Dear colleague,

Replacing the Coulomb repulsion $1/r_{12}$ by $\operatorname{erf}(\mu r_{12})/r_{12}$ removes the cusp from the singlet pair function, and, for two electrons confined to the surface of a sphere, its partial-wave expansion then converges faster than any exponential. The Coulomb power law for the second-order energy increments survives for angular momenta well above 1 and well below $\mu$ times the radius of the sphere. I will show you both facts in this model, where one angle carries all the correlation and every partial wave of the interaction has a closed form. Afterwards I will treat the contact expansion in a harmonic trap and the second-order increments on a three-dimensional sphere.

## The model

I use atomic units, with lengths in bohr and energies in hartree. Two nonrelativistic electrons move on the surface of a sphere of radius $R$ and interact along the chord $u=r_{12}$. With $\theta$ the angle between them and $x=\cos\theta$, the chord obeys $u^2=2R^2(1-x)$.

Take singlet states of zero total angular momentum whose spatial part $\psi$ depends on $x$ alone. The two kinetic energies are equal on such a function, and together they give

$$H=-\frac{1}{R^2}\frac{d}{dx}(1-x^2)\frac{d}{dx}+\lambda w . \tag{1}$$

The parameter $\lambda$ counts orders of the interaction, and $\lambda=1$ is full strength. For a range parameter $\mu>0$,

$$w=\frac{\operatorname{erf}(\mu u)}{u}=\frac{2}{\sqrt\pi}\int_0^\mu e^{-t^2u^2}\,dt . \tag{2}$$

This interaction has the finite value $2\mu/\sqrt\pi$ at contact and tends to $1/u$ as $\mu\to\infty$ at fixed $u>0$.

Averages are $\langle f\rangle=\tfrac12\int_{-1}^1 f\,dx$. The Legendre polynomials $P_l(x)$ have $\langle P_l^2\rangle=1/(2l+1)$ and kinetic energy $l(l+1)/R^2$. By the addition theorem, $P_l$ is the configuration with both electrons in orbitals of angular momentum $l$, coupled to zero. Keeping $l\le L$ is therefore full configuration interaction for this symmetry in an orbital basis cut off at $L$.

## What happens at contact

In terms of the chord, Eq. (1) reads

$$H=\left(\frac{u^2}{4R^2}-1\right)\frac{d^2}{du^2}+\left(\frac{3u}{4R^2}-\frac1u\right)\frac{d}{du}+\lambda w .$$

Insert $\psi=1+a_1u+a_2u^2+\dots$ into $H\psi=E\psi$. The kinetic energy produces a term $-a_1/u$. For the Coulomb interaction this has to cancel $\lambda/u$, so $a_1=\lambda$: that is the cusp. A finite Legendre sum is a polynomial in $u^2$ and has zero slope at contact, so no finite $L$ reproduces it.

For the erf interaction there is no pole to cancel, and $a_1=0$. The terms of order $u^0$ give $-4a_2+2\lambda\mu/\sqrt\pi=E$, so

$$\frac{\psi(u)}{\psi(0)}=1+\left(\frac{\lambda\mu}{2\sqrt\pi}-\frac E4\right)u^2+O(u^4). \tag{3}$$

All higher odd powers are absent too. By Eq. (2), $w$ is an entire function of $u^2$ and hence of $x$. The eigenvalue equation then has just two singular points in the finite complex $x$ plane, $x=\pm1$, both regular and with both Frobenius exponents zero. At each of them one solution is analytic and nonzero, while the other contains a logarithm and has infinite kinetic energy. An eigenfunction must be the analytic solution at both ends, and no other singular point obstructs its continuation. Thus $\psi$ is entire in $x=1-u^2/2R^2$, and its series in $u$ contains only even powers.

Now use the classical theorem on Legendre series. If a function is analytic inside and on the ellipse with foci $\pm1$ whose semi-axes sum to $\rho>1$, its Legendre coefficients are bounded by a constant times $\rho^{-l}$. For an entire function we may choose any $\rho$. At finite $\mu$ and any coupling strength, the coefficients of $\psi$ therefore fall faster than any exponential in $l$.

## The pair function to first order

To see where that decay sets in, expand the ground state about the constant function:

$$\psi=1+\lambda\psi^{(1)}+\dots,\qquad E=\lambda E^{(1)}+\lambda^2E^{(2)}+\dots,$$

with $\langle\psi^{(1)}\rangle=0$. The kinetic operator acting on $\psi^{(1)}$ must equal $E^{(1)}-w$. One integration, starting from contact, gives

$$\frac{d\psi^{(1)}}{du}=\frac{F(u)-\tfrac12E^{(1)}u^2}{u\,(1-u^2/4R^2)}, \tag{4}$$

where

$$F(u)=\int_0^u\operatorname{erf}(\mu s)\,ds=u\operatorname{erf}(\mu u)-\frac{1-e^{-\mu^2u^2}}{\sqrt\pi\,\mu}.$$

Regularity at the antipode, $u=2R$, fixes $E^{(1)}=F(2R)/2R^2$.

The function $F$ is even and begins as $\mu u^2/\sqrt\pi$. The slope (4) is therefore odd and begins as $(\mu/\sqrt\pi-E^{(1)}/2)\,u$, in agreement with Eq. (3). If you first let $\mu\to\infty$, then $F\to u$ and $E^{(1)}\to1/R$, and the slope becomes $1/(1+u/2R)$. At contact this has the cusp value 1. The limits $u\to0$ and $\mu\to\infty$ do not commute.

## Every partial wave in closed form

Write the interaction as

$$w=\frac1R\sum_{l\ge0}g_l\,P_l(x).$$

For the Coulomb interaction, the generating function of the Legendre polynomials gives $g_l=1$ for all $l$. So $g_l$ is the fraction of the Coulomb partial wave that the erf interaction retains.

Put $\nu=l+\tfrac12$ and $z=2t^2R^2$. The Gaussian in Eq. (2) expands in modified Bessel functions $I_\nu$ as

$$e^{-z(1-x)}=\sqrt{\frac{\pi}{2z}}\;e^{-z}\sum_{l\ge0}(2l+1)\,I_\nu(z)\,P_l(x).$$

Changing the integration variable from $t$ to $z$ gives

$$g_l=\nu\int_0^Z e^{-z}I_\nu(z)\,\frac{dz}{z},\qquad Z=2\mu^2R^2. \tag{5}$$

The integrand is positive, so $g_l$ rises from 0 to 1 as $\mu R$ grows. The Bessel recurrences give

$$\frac{d}{dz}\left[e^{-z}(I_\nu+I_{\nu+1})\right]=\frac{e^{-z}}{z}\left[\nu I_\nu-(\nu+1)I_{\nu+1}\right].$$

Integrating this from 0 to $Z$, and starting from $g_0=RE^{(1)}$, we get

$$g_0=\operatorname{erf}(2\mu R)-\frac{1-e^{-4\mu^2R^2}}{2\sqrt\pi\,\mu R},\qquad g_{l+1}=g_l-e^{-Z}\left[I_{l+1/2}(Z)+I_{l+3/2}(Z)\right]. \tag{6}$$

Bessel functions of half-integer order are elementary, so each $g_l$ is a finite expression in one error function, exponentials and powers.

Dividing by the kinetic energies gives the coefficients of $\psi^{(1)}=\sum_{l\ge1}c_lP_l$. They in turn give the increments of $E^{(2)}=\langle w\,\psi^{(1)}\rangle=\sum_{l\ge1}e_l$:

$$c_l=-\frac{R\,g_l}{l(l+1)},\qquad e_l=-\frac{g_l^2}{l(l+1)(2l+1)}. \tag{7}$$

For the Coulomb interaction the sum is $E^{(2)}=4\ln2-3$, and the increments approach $-\tfrac12(l+\tfrac12)^{-3}$. The Coulomb law on this two-dimensional surface is thus an inverse cube. The erf interaction multiplies each increment by $g_l^2$.

## Where the power law ends

Two bounds follow from Eq. (5). For $\nu\ge\tfrac12$ we have $e^{-z}I_\nu\le e^{-z}I_{1/2}<(2\pi z)^{-1/2}$, which I apply to $1-g_l$, the same integral taken from $Z$ to infinity. Poisson's integral for $I_\nu$ gives $e^{-z}I_\nu\le(z/2)^\nu/\Gamma(\nu+1)$, which I apply to $g_l$ itself. The results are

$$1-\frac{l+\tfrac12}{\sqrt\pi\,\mu R}\;\le\;g_l\;\le\;\frac{(\mu R)^{2l+1}}{\Gamma(l+\tfrac32)}. \tag{8}$$

The lower bound shows that waves with $l+\tfrac12\ll\mu R$ keep their Coulomb increments. The upper bound shows factorial decay at large $l$, which is the explicit form here of the decay proved above from analyticity.

To locate the crossover, let $\nu$ and $\mu R$ grow at a fixed ratio. For large $z$ at fixed $\nu^2/z$, the function $e^{-z}I_\nu(z)$ has the asymptotic form $(2\pi z)^{-1/2}e^{-\nu^2/2z}$. Insert this in the integral for $1-g_l$ and substitute $s=\nu/\sqrt{2z}$. The integral becomes an error function, and

$$g_l\to\operatorname{erfc}\!\left(\frac{l+\tfrac12}{2\mu R}\right). \tag{9}$$

In this limit an increment retains the fraction 0.230 of its Coulomb value at $l+\tfrac12=\mu R$, and the fraction 0.00115 at three times that value.

## Numbers

Take $R=$ 1 bohr and two assumed range parameters, $\mu=$ 1.0 and 4.0 bohr$^{-1}$. Equation (6) gives the second and third columns below, and Eq. (9) gives the last.

| $l$ | $g_l$, $\mu=$ 1.0 | $g_l$, $\mu=$ 4.0 | Eq. (9), $\mu=$ 4.0 |
|---|---|---|---|
| 1 | 0.293 | 0.7906 | 0.7909 |
| 2 | 0.0901 | 0.6582 | 0.6585 |
| 4 | 0.00438 | 0.4261 | 0.4263 |
| 6 | 1.07 × 10⁻⁴ | 0.2507 | 0.2505 |
| 8 | 1.55 × 10⁻⁶ | 0.1336 | 0.1329 |

For the larger $\mu$, the limiting form agrees with the closed form to within 1% in every row. The second-order energy gains $-e_l$ from Eq. (7), in hartree, are:

| $l$ | Coulomb | $\mu=$ 4.0 | $\mu=$ 1.0 |
|---|---|---|---|
| 1 | 0.167 | 0.104 | 0.0143 |
| 2 | 0.0333 | 0.0144 | 2.71 × 10⁻⁴ |
| 4 | 0.00556 | 0.00101 | 1.06 × 10⁻⁷ |
| 6 | 0.00183 | 1.15 × 10⁻⁴ | 2.10 × 10⁻¹¹ |
| 8 | 8.17 × 10⁻⁴ | 1.46 × 10⁻⁵ | 1.96 × 10⁻¹⁵ |

The fast series converges to the energy of a different Hamiltonian. Summed through $l=10$, the smaller $\mu$ gives $E^{(2)}=$ −0.0146 hartree, against the Coulomb value of −0.227 hartree.

The difference in decay decides whether you may use the Coulomb extrapolation. Let $S_L$ be the sum of the increments through $l=L$. Summing the inverse cube shows that the Coulomb error $S_L-E^{(2)}$ approaches $1/[4(L+1)^2]$. Fitting a tail proportional to $(L+1)^{-2}$ to $S_2$ and $S_3$ gives the estimate $S_3+\tfrac97e_3$.

For the Coulomb interaction this reduces the error from 0.0155 to 2.00 × 10⁻⁴ hartree. For $\mu=$ 1.0 bohr$^{-1}$ it changes the error from 1.08 × 10⁻⁷ to −7.26 × 10⁻⁶ hartree, a magnitude 67 times larger. The formula has added a power-law tail that Eq. (8) excludes.

The plot below shows the gains $-e_l$ of Eq. (7) on logarithmic axes for $R=$ 1 bohr, with points from the closed form (6) and lines, drawn for continuous $l$, for the Coulomb interaction and the limiting form (9). The Coulomb line straightens into the inverse cube, while the gains for $\mu=$ 4.0 bohr$^{-1}$ start near it and bend away, following Eq. (9). For $\mu=$ 1.0 bohr$^{-1}$ they lie far below it from the first wave on, and there is no power-law stretch for you to extrapolate.

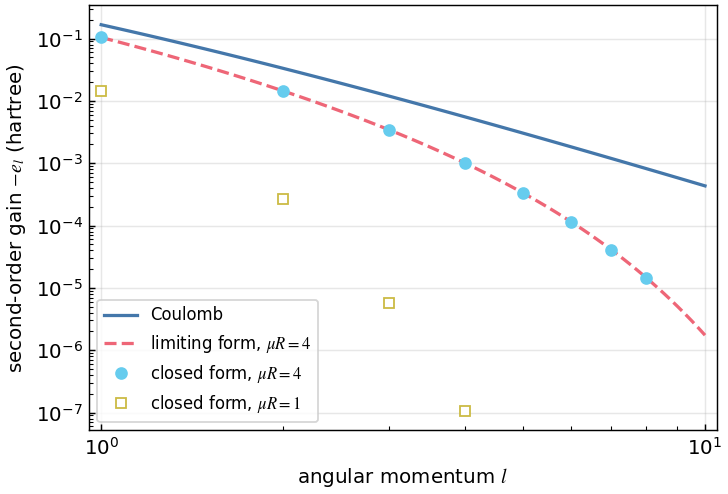

## Full strength, starting with two functions

Now set $\lambda=1$. In the normalised basis $\sqrt{2l+1}\,P_l$, the same $g_k$ determine the Hamiltonian matrix:

$$H_{ll'}=\frac{l(l+1)}{R^2}\,\delta_{ll'}+\frac{\sqrt{(2l+1)(2l'+1)}}{R}\sum_{k=0}^{l+l'}g_k\,\langle P_lP_kP_{l'}\rangle .$$

Call $E_L$ its lowest eigenvalue for $l,l'\le L$, so that $E_0=g_0/R$. The smallest correlated basis has $l=0$ and $1$. Its off-diagonal element is $g_1/(\sqrt3R)$, and its diagonal elements differ by $\Delta=2/R^2+2g_2/(5R)$. Hence

$$E_1=\frac{g_0}{R}+\frac\Delta2-\sqrt{\frac{\Delta^2}{4}+\frac{g_1^2}{3R^2}} .$$

This is 0.704466 hartree for $\mu=$ 1.0 bohr$^{-1}$ and 0.868334 hartree for the Coulomb interaction. Diagonalising the larger matrices gives the gain $E_{L-1}-E_L$ from each added shell, in hartree:

| $L$ | Coulomb | $\mu=$ 1.0 |
|---|---|---|
| 1 | 0.132 | 0.0139 |
| 2 | 0.00958 | 1.22 × 10⁻⁴ |
| 3 | 0.00282 | 1.74 × 10⁻⁶ |
| 4 | 0.00121 | 1.98 × 10⁻⁸ |
| 5 | 6.27 × 10⁻⁴ | 1.41 × 10⁻¹⁰ |

The erf eigenvector for $L=5$ also tests the contact expansion. Since $P_l=1-l(l+1)u^2/4R^2+O(u^4)$, its components give $a_2=$ 0.1060 bohr$^{-2}$. Equation (3), with $E_5=$ 0.704342 hartree, gives 0.1060 bohr$^{-2}$.

## Comparison with three dimensions

For two electrons in an isotropic harmonic trap in ordinary space, the relative motion separates. With $r=r_{12}$, a trap term $\kappa r^2$ with $\kappa>0$, and relative energy $\varepsilon$, its s wave obeys

$$-\phi''-\frac2r\,\phi'+\left(w+\kappa r^2\right)\phi=\varepsilon\phi .$$

For the erf interaction the linear term of the regular solution again vanishes. Because the potential is even, the recursion for the series then removes every odd power. The Laplacian of $r^2$ is now 6 in place of 4, so

$$\frac{\phi(r)}{\phi(0)}=1+\left(\frac{\mu}{3\sqrt\pi}-\frac{\varepsilon}{6}\right)r^2+O(r^4).$$

The term $\mu r^2/(3\sqrt\pi)$ comes from the contact value of the interaction. The energy term is of the same order in $r$ and must be kept at finite $\mu$. Since $0<w<1/r$, the ground-state $\varepsilon$ lies between zero and its Coulomb value, so $\mu/(3\sqrt\pi)$ is the leading part of the coefficient at large $\mu$.

The exponent of the energy law also depends on the dimension. Put the electrons on a three-dimensional sphere of radius $R$, still with $u=2R\sin(\theta/2)$. The weight is now $(2/\pi)\sin^2\theta\,d\theta$, and the orthonormal partial waves are $\sin n\theta/\sin\theta$, with $n=l+1$ and kinetic energy $(n^2-1)/R^2$. The Gaussian $e^{-z(1-x)}$ projects onto them as $2ne^{-z}I_n(z)/z$, so the partial waves of $w$ are

$$v_n=\frac nR\sqrt{\frac2\pi}\int_0^Z e^{-z}I_n(z)\,\frac{dz}{z^{3/2}}\;\xrightarrow{\;\mu\to\infty\;}\;\frac{2n}{\pi R\,(n^2-\tfrac14)} .$$

The second-order increments are $-R^2v_n^2/(n^2-1)$ for $n\ge2$. For the Coulomb interaction they approach $-4/(\pi^2n^4)$, which has the exponent of Schwartz's $(l+\tfrac12)^{-4}$ law for a singlet pair in an atom.

At finite $\mu$, Poisson's bound on $I_n$ again gives factorial decay. The limit that led to Eq. (9) now multiplies the Coulomb $v_n$ by $e^{-n^2/4\mu^2R^2}$, and the increment by the square of that factor. On both spheres, then, the second-order increments follow the Coulomb power law in the window $1\ll l\ll\mu R$ and drop below it once $l$ is comparable to $\mu R$. With $R=$ 1 bohr and $\mu=$ 1.0 bohr$^{-1}$ that window is empty, and you should take the truncated energy without a Coulomb extrapolation.